# Kiessig fringes: a wrong fringe count and its repair

## Model and data

A photoresist film of thickness $d$ = 60 nm on silicon is modelled as a homogeneous layer on a semi-infinite substrate, with sharp interfaces, no absorption and vacuum above. X-rays of wavelength $\lambda$ = 0.154 nm arrive at a grazing angle $\theta\ll1$, measured in radians from the surface, with the electric field parallel to the surface.

A medium of refractive index $n<1$ has the critical angle $\arccos n$, and "denser" means having the larger critical angle. We assume $\theta_c$ = 2.6 mrad for the film and $\theta_{\rm sub}$ = 3.9 mrad for the substrate, so all results are the model's.

A fringe maximum here means an angle at which the reflectivity touches its upper envelope. Above both critical angles the maxima obey the law derived below,

$$\theta_m^2=\theta_c^2+A(m+s)^2,\qquad A=\frac{\lambda^2}{4d^2},\tag{1}$$

with integer order $m$, where $s=0$ for a film less dense than its substrate and $s=1/2$ for a denser one.

The model's first eight visible maxima, counted by $j$, are:

| $j$ | 1 | 2 | 3 | 4 | 5 | 6 | 7 | 8 |
|---|---|---|---|---|---|---|---|---|
| $\theta_j$ (mrad) | 4.646 | 5.754 | 6.923 | 8.127 | 9.352 | 10.591 | 11.839 | 13.094 |

We try to recover $d$ and $\theta_c$ from them, using the unrounded angles in all fits and differences.

## A wrong attempt

**This attempt is wrong. Look for the faulty line as you read.**

1. The film is less dense than the substrate, so $s=0$.
2. The first visible maximum has order 1, so $m=j$.
3. An unweighted least-squares fit of $\theta_j^2=C+Bj^2$ gives $B$ = 2.34 mrad² and $C$ = 25.2 mrad².
4. Comparison with (1) gives the wrong values $d'=\lambda/(2\sqrt B)$ = 50.3 nm and $\theta_c'=\sqrt C$ = 5.02 mrad.

> **Predict:** without knowing the true thickness, how could you reject this result?

## The symptom

The fitted critical angle exceeds the first maximum, at 4.65 mrad, although (1) puts every maximum above $\theta_c$. It also exceeds $\theta_{\rm sub}$, which contradicts line 1.

Moreover, the plot is curved. The residuals $\theta_j^2-C-Bj^2$ are negative at both ends and positive in the middle:

| $j$ | 1 | 2 | 3 | 4 | 5 | 6 | 7 | 8 |
|---|---|---|---|---|---|---|---|---|
| Residual (mrad²) | -5.97 | -1.47 | 1.63 | 3.33 | 3.64 | 2.56 | 0.08 | -3.80 |

> **Predict:** which line bends the plot?

## The faulty line

Line 2 equates a count with an order. If $p$ orders precede the first visible one, then $m=j+p$ and

$$\theta_j^2=\theta_c^2+Ap^2+2Apj+Aj^2.\tag{2}$$

A straight line in $j^2$ cannot reproduce the term $2Apj$.

## The mended derivation

Snell's law gives the normal wavevector components in vacuum, film and substrate, with $k=2\pi/\lambda$:

$$q_0=k\sin\theta,\quad q_1=k\sqrt{\sin^2\theta-\sin^2\theta_c},\quad q_2=k\sqrt{\sin^2\theta-\sin^2\theta_{\rm sub}}.$$

The Fresnel amplitudes of the top and bottom interfaces are $a=(q_0-q_1)/(q_0+q_1)$ and $b=(q_1-q_2)/(q_1+q_2)$. With $\varphi=q_1d$, the multiple reflections sum to

$$r=a+\frac{(1-a^2)\,b\,e^{2i\varphi}}{1+ab\,e^{2i\varphi}}=\frac{a+b\,e^{2i\varphi}}{1+ab\,e^{2i\varphi}}.$$

Above both critical angles $a$ and $b$ are real, and the reflectivity $R=|r|^2$ satisfies

$$1-R=\frac{(1-a^2)(1-b^2)}{1+a^2b^2+2ab\cos2\varphi}.$$

> **Predict:** which phase puts $R$ on its upper envelope?

The denominator must take its largest value for the given $a$ and $b$, so $\cos2\varphi$ must equal the sign of $ab$. Here $a>0$. A less dense film has $b>0$ and needs $\varphi=m\pi$; a denser film has $b<0$ and needs $\varphi=(m+1/2)\pi$. Hence

$$\sin^2\theta_m=\sin^2\theta_c+A(m+s)^2.$$

This relation generated the tabulated angles, and for small angles it becomes (1).

> **Predict:** what happens to orders lying between $\theta_c$ and $\theta_{\rm sub}$?

There $q_2$ is imaginary and $|b|=1$, while $a$ and $\varphi$ remain real. The numerator and denominator of $r$ have equal moduli, so $R=1$ and no fringe appears. Orders 1 and 2 would lie at 2.90 and 3.65 mrad, both within this plateau. The first visible maximum has $m=3$.

The plateau $R=1$ runs past $\theta_c$ = 2.6 mrad to $\theta_{\rm sub}$ = 3.9 mrad and swallows two orders, as the plot of $R$ against $\theta$ for $d$ = 60 nm and $\lambda$ = 0.154 nm shows. Beyond it the reflectivity falls and oscillates, touching its upper envelope at the eight tabulated angles, which belong to $m=3,\dots,10$.

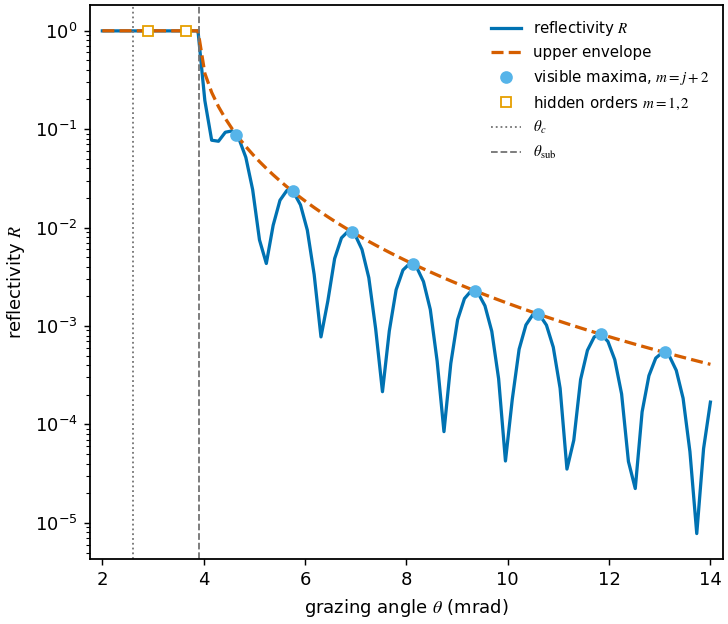

> **Predict:** can the measured angles reveal $p$ by themselves?

They can, because differencing (2) removes $\theta_c$:

$$D_j=\theta_{j+1}^2-\theta_j^2=A(2j+2p+1).$$

Thus $A=(D_7-D_1)/12$ = 1.65 mrad², independently of $p$, and $p=(D_1/A-3)/2$ = 2.00.

Refitting $\theta_j^2$ against $(j+2)^2$ gives **$d$ = 60.0 nm and $\theta_c$ = 2.60 mrad**. With the unrounded angles, the root-mean-square residual falls from 3.3 to 7.0 × 10⁻⁴ mrad².

## The size of the error

For $N$ consecutive maxima $j=1,\dots,N$, with $N\ge2$, the least-squares slope is $B=\operatorname{cov}(\theta_j^2,j^2)/\operatorname{var}(j^2)$. Inserting (2) and summing the powers of $j$ gives

$$B=A(1+2p\kappa),\qquad \kappa=\frac{\operatorname{cov}(j,j^2)}{\operatorname{var}(j^2)}=\frac{15(N+1)}{(2N+1)(8N+11)}.$$

The intercept is the mean of $\theta_j^2-Bj^2$. Therefore

$$\frac{d'}{d}=\frac{1}{\sqrt{1+2p\kappa}},\qquad \theta_c'^2=\theta_c^2+A\left[p^2+\frac{3p(N+1)(N+2)}{8N+11}\right].$$

> **Predict:** in which directions do the errors go when $p>0$?

The film comes out too thin and its critical angle too large. With $N=8$ and $p=2$, $\kappa$ = 0.106. The wrong count gives 50.3 nm in place of 60 nm, too thin by 9.7 nm or 16 %, and a critical angle of 5.02 mrad in place of 2.6 mrad, too large by 93 %.